Dear colleague,

A grating mark gives no alignment signal at certain depths, and these depths move with the wavelength. The problems below find how low the better of two colours can drop near the first such depth. They end with your pair, 633 and 850~nm, on a resist-filled mark.

I use one model throughout. The mark is a binary grating of period $P$ along the lateral coordinate $u$. Its grooves have depth $d$ and width $fP$, with $0<f<1$, and one of them is centred at $u=u_0$. Resist of real refractive index $m$ fills the grooves and covers the lands, and its flat top lies at a height above the lands that is independent of $d$. A scalar plane wave of vacuum wavelength $\lambda<P$ and time factor $e^{-i\omega t}$ arrives at normal incidence.

The mark acts as a thin phase screen: each point reflects on its own, lands and groove floors have the same reflection coefficient, and the light crosses the resist once going down and once coming up. The sensor superposes the diffraction orders $+1$ and $-1$ with equal weights and records the intensity of their sum, separately for each colour. These premises set the range of validity of everything that follows.

\medskip
\noindent\textbf{Problem 1. The depth signal of one colour.}
Find the recorded intensity as a function of mark position and depth. Normalise the amplitude of the position fringe to its maximum over depth, and find the depths at which it vanishes.

\medskip
\noindent\textbf{Solution.}
Call the field returned from a land $A$. This factor contains the reflection coefficient and the passage through the overlying resist, and it is independent of $d$. Light that enters a groove travels an extra distance $2d$ in resist and returns as $Ae^{i\varphi}$, with
\begin{equation}
\varphi=\frac{4\pi m d}{\lambda}.
\label{eq:phase}
\end{equation}
The returned field is therefore the constant $A$ plus a term $A(e^{i\varphi}-1)$ confined to the grooves. The amplitude $c_n$ of order $n$ is the Fourier coefficient of this field. For $n\neq0$ the constant integrates to zero over a period, which leaves
\begin{equation}
\begin{aligned}
c_n&=\frac{A(e^{i\varphi}-1)}{P}\int_{u_0-fP/2}^{u_0+fP/2}e^{-2\pi i n u/P}\,du\\
&=A(e^{i\varphi}-1)\,\frac{\sin(\pi n f)}{\pi n}\,e^{-2\pi i n u_0/P}.
\end{aligned}
\label{eq:orders}
\end{equation}
Add the orders $n=\pm1$ and use $|e^{i\varphi}-1|^2=4\sin^2(\varphi/2)$:
\begin{equation}
|c_1+c_{-1}|^2=\frac{8|A|^2}{\pi^2}\,\sin^2(\pi f)\,\sin^2\frac{\varphi}{2}
\left[1+\cos\frac{4\pi u_0}{P}\right].
\label{eq:fringe}
\end{equation}
The cosine carries the position you want to measure. The depth enters its amplitude through $\sin^2(\varphi/2)$, whose maximum is 1. With Eq.~\eqref{eq:phase}, the normalised depth signal is
\begin{equation}
S(d)=\sin^2\frac{2\pi m d}{\lambda}.
\label{eq:signal}
\end{equation}
It vanishes at the dead depths $d=k\lambda/(2m)$, $k=1,2,\dots$, where the round trip in a groove adds a whole number of cycles and the returned field is uniform.

\medskip
\noindent\textbf{Problem 2. Where two colours cross.}
Take two wavelengths $\lambda_1<\lambda_2$ that see the same index $m$. Find the depth at which the first colour has passed its first zero by the same phase that the second colour still lacks to reach its own. Find both signals there.

\medskip
\noindent\textbf{Solution.}
The first dead depths are $d_1=\lambda_1/(2m)$ and $d_2=\lambda_2/(2m)$. Introduce the scaled depth $x=d/d_1$ and the ratio $r=d_2/d_1=\lambda_2/\lambda_1$. By Eq.~\eqref{eq:signal} the two signals, and the stronger of them, are
\begin{equation}
S_1=\sin^2(\pi x),\qquad S_2=\sin^2\frac{\pi x}{r},\qquad M=\max(S_1,S_2).
\label{eq:pair}
\end{equation}
Each colour is normalised to its own maximum, so ``stronger'' compares the two depth factors, with the prefactors of Eq.~\eqref{eq:fringe} divided out.

The first zeros lie at $x=1$ and $x=r$. The condition of the problem reads $x-1=1-x/r$, and its solution is $x_*=2r/(r+1)$. It is convenient to write this as
\begin{equation}
x_*=1+\delta,\qquad \frac{x_*}{r}=1-\delta,\qquad
\delta=\frac{r-1}{r+1}=\frac{\lambda_2-\lambda_1}{\lambda_1+\lambda_2}.
\label{eq:delta}
\end{equation}
Since $\delta>0$, we have $1<x_*<r$. The depth $d_*=x_*d_1$ is the harmonic mean of the two dead depths:
\begin{equation}
d_*=\frac{2d_1d_2}{d_1+d_2}=\frac{\lambda_1\lambda_2}{m(\lambda_1+\lambda_2)}.
\label{eq:depth}
\end{equation}
Because $\sin^2[\pi(1\pm\delta)]=\sin^2(\pi\delta)$, the two signals are equal there, with the common value
\begin{equation}
S_*=\sin^2(\pi\delta)=\sin^2\frac{\pi(\lambda_2-\lambda_1)}{\lambda_1+\lambda_2}.
\label{eq:floor}
\end{equation}
The index has dropped out of $S_*$. It sets the depth of the crossing, while the wavelength ratio sets its height.

\medskip
\noindent\textbf{Problem 3. The crossing as a worst case.}
Show that for $\lambda_1<\lambda_2<3\lambda_1$ the stronger signal has its least value at $d_*$ among all depths in the interval
\begin{equation}
\frac{\lambda_2}{4m}\le d\le\frac{3\lambda_1}{4m},
\label{eq:near}
\end{equation}
which runs from the first maximum of $S_2$ to the second maximum of $S_1$.

\medskip
\noindent\textbf{Solution.}
In scaled form the interval is $r/2\le x\le3/2$. The distances of the crossing from its ends are
\begin{equation}
x_*-\frac r2=\frac{r(3-r)}{2(r+1)},\qquad
\frac32-x_*=\frac{3-r}{2(r+1)}.
\label{eq:ends}
\end{equation}
Both are positive for $1<r<3$, so the crossing is an interior point. This range of $r$ corresponds to $0<\delta<1/2$.

To the left of the crossing, $x/r$ runs from $1/2$ to $1-\delta$, and $S_2$ falls strictly from 1 to $S_*$. Hence $M\ge S_2>S_*$ for $r/2\le x<x_*$. To the right, $x$ runs from $1+\delta$ to $3/2$, and $S_1$ rises strictly from $S_*$ to 1. Hence $M\ge S_1>S_*$ for $x_*<x\le3/2$. At the crossing itself $M=S_*$, so it is the unique minimum in the interval~\eqref{eq:near}.

The falling $S_2$ meets the rising $S_1$ at $x_*=1.146$, between their zeros at $x=1$ and $x=r$. The figure shows both signals across this interval for your pair, 633 and 850~nm, with equal indices and hence $r=1.343$. The stronger signal $M$ is the upper of the two curves at each depth, and it touches the horizontal line $S_*=0.197$ only at the crossing.

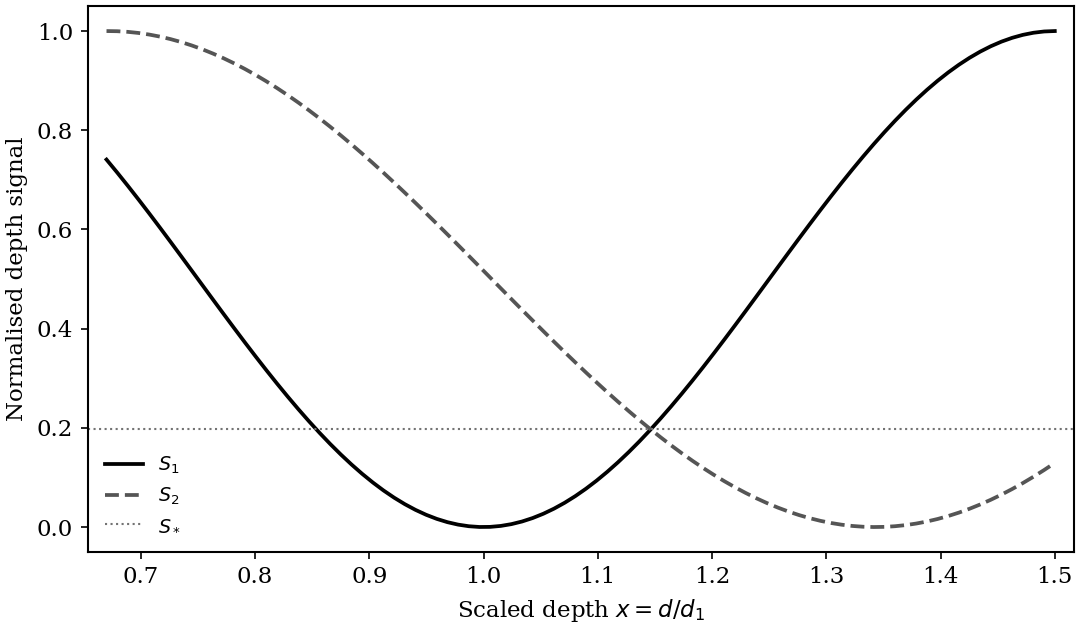

At $r=3$ the interval shrinks to a point at which both signals equal 1, and the crossing is a maximum of $M$.

\medskip
\noindent\textbf{Problem 4. The whole stretch between the dead depths.}
Suppose your depths cover all of $d_1\le d\le d_2$. For which ratios in $1<r<3$ is $S_*$ the least value of $M$ on that stretch?

\medskip
\noindent\textbf{Solution.}
For $0<\delta<1/2$, the symmetry and monotonicity of $\sin^2(\pi y)$ between its zeros give a simple criterion: $\sin^2(\pi y)<S_*$ if and only if $y$ lies at a distance less than $\delta$ from an integer. We apply it with $y=x$ for the first colour and $y=x/r$ for the second, on the stretch $1\le x\le r$.

First let $r\le2$. Then $r/2\le1$, so Problem 3 already covers $1\le x\le x_*$. On the remaining part, $1+\delta\le x\le r$, the criterion gives $S_1\ge S_*$ provided that $r\le2-\delta$. The margin in this inequality is
\begin{equation}
2-\delta-r=\frac{3-r^2}{r+1},
\label{eq:margin}
\end{equation}
so $S_*$ is the least value for $r\le\sqrt3$.

For $\sqrt3<r\le2$, look at $x=r$. There $S_2=0$, and Eq.~\eqref{eq:margin} gives $0\le2-r<\delta$, so that $S_1<S_*$ as well. At $r=2$ both signals vanish at this point.

For $2<r<3$, look at $x=2$, which now lies inside the stretch. There $S_1=0$, and the distance of $x/r$ from 1 is $1-2/r$. This is less than $\delta=1-2/(r+1)$, so that $S_2<S_*$ as well.

Within $1<r<3$, therefore, $S_*$ is the worst case between the two first dead depths if and only if $\lambda_2\le\sqrt3\,\lambda_1$. For the larger ratios it is a local minimum, and a lower value of $M$ occurs elsewhere on the stretch.

\medskip
\noindent\textbf{Problem 5. A wider depth window.}
Show that for $1<r\le3/2$
\begin{equation}
M\ge S_*\qquad\text{for}\qquad \delta\,d_1\le d\le(3-\delta)\,d_1 .
\label{eq:window}
\end{equation}

\medskip
\noindent\textbf{Solution.}
By the criterion of Problem 4, the parts of $\delta\le x\le3-\delta$ in which $S_1<S_*$ are the two bands $1-\delta<x<1+\delta$ and $2-\delta<x<2+\delta$. We have to show that the second colour covers both.

In the first band $x/r$ lies between $(1-\delta)/r$ and $(1+\delta)/r=1-\delta$. Inserting $\delta$ from Eq.~\eqref{eq:delta} gives
\begin{equation}
\frac{1-\delta}{r}-\delta=\frac{2-r}{r}>0 .
\label{eq:bandone}
\end{equation}
Thus $x/r$ stays between $\delta$ and $1-\delta$, and $S_2\ge S_*$.

In the second band $x/r$ lies between $(2-\delta)/r$ and $(2+\delta)/r$, and
\begin{equation}
\frac{2-\delta}{r}-(1+\delta)=\frac{3-2r}{r}\ge0,\qquad
(2-\delta)-\frac{2+\delta}{r}=\frac{r-1}{r}>0 .
\label{eq:bandtwo}
\end{equation}
Thus $x/r$ stays between $1+\delta$ and $2-\delta$, and again $S_2\ge S_*$. This proves Eq.~\eqref{eq:window}. The lower edge cannot be moved down, because for $0\le x<\delta$ both $x$ and $x/r$ are closer to zero than $\delta$.

\medskip
\noindent\textbf{Problem 6. Unequal indices.}
Let the two colours see real indices $m_1$ and $m_2$, with $\lambda_1/m_1<\lambda_2/m_2$. What becomes of the crossing?

\medskip
\noindent\textbf{Solution.}
The first dead depths are now $d_j=\lambda_j/(2m_j)$. With $x=d/d_1$ and $r=d_2/d_1=m_1\lambda_2/(m_2\lambda_1)$, Eq.~\eqref{eq:pair} keeps its form. Every statement made above in terms of $x$ and $r$ follows from that equation and carries over, with the same bounds on $r$. Substituting the new $d_1$ and $d_2$ gives
\begin{equation}
d_*=\frac{\lambda_1\lambda_2}{m_1\lambda_2+m_2\lambda_1},\qquad
S_*=\sin^2\frac{\pi(m_1\lambda_2-m_2\lambda_1)}{m_1\lambda_2+m_2\lambda_1}.
\label{eq:unequal}
\end{equation}

\medskip
\noindent\textbf{Problem 7. Your pair on a resist-filled mark.}
Take $\lambda_1=633$~nm and $\lambda_2=850$~nm, and a model resist with an assumed index $m=1.6$ at both wavelengths. Let the mark depth lie anywhere from 190 to 270~nm. Find the worst signal for each colour alone and for the pair, and the depth window over which the pair keeps at least its worst value in this range. Then find how the worst case changes for assumed indices $m_1=1.62$ and $m_2=1.58$.

\medskip
\noindent\textbf{Solution.}
The first dead depths of the model are $d_1=197.8$~nm and $d_2=265.6$~nm. Both lie in your range, so the worst signal of either colour alone is zero.

The ratio $r=1.343$ is below $3/2$, so it meets the conditions of Problems 3, 4 and 5, and $\delta=0.1463$. The interval~\eqref{eq:near} runs from 132.8 to 296.7~nm and contains your whole range. Equations~\eqref{eq:depth} and~\eqref{eq:floor} then give the worst case of the pair:
\begin{equation}
d_*=226.8\ \mathrm{nm},\qquad S_*=0.197.
\label{eq:answer}
\end{equation}
Equation~\eqref{eq:signal} gives the following signals across the range.

\begin{center}
\begin{tabular}{lcccc}
\hline
Depth & $d$ (nm) & $S_1$ & $S_2$ & $M$\\
\hline
Shallow end & 190.0 & 0.015 & 0.608 & 0.608\\
$d_1$ & 197.8 & 0 & 0.517 & 0.517\\
$d_*$ & 226.8 & 0.197 & 0.197 & 0.197\\
$d_2$ & 265.6 & 0.775 & 0 & 0.775\\
Deep end & 270.0 & 0.830 & 0.003 & 0.830\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:window}, the bound $M\ge S_*$ extends from 28.9 to 564.5~nm. For this pair the upper edge cannot be moved up either. There $S_1$ is falling through $S_*$ while $S_2=0.147$ is already below it, so $M<S_*$ just beyond the edge. Deeper still, at $d=4d_1=791$~nm, the first colour is dead and the second gives $M=0.0044$.

With the assumed unequal indices the ratio becomes $r=1.377$, again below $3/2$, and the interval $r/2\le x\le3/2$ still contains your range. Equation~\eqref{eq:unequal} puts the worst case at $d_*=226.3$~nm with $S_*=0.228$. The worst signal is higher because $m_1>m_2$ increases the ratio of the dead depths.

For equal indices, whatever their common value, the stronger of your two colours keeps at least 19.7\% of its peak fringe amplitude at every depth between the two first dead depths. For the assumed $m=1.6$ it reaches that value at a depth of 226.8~nm.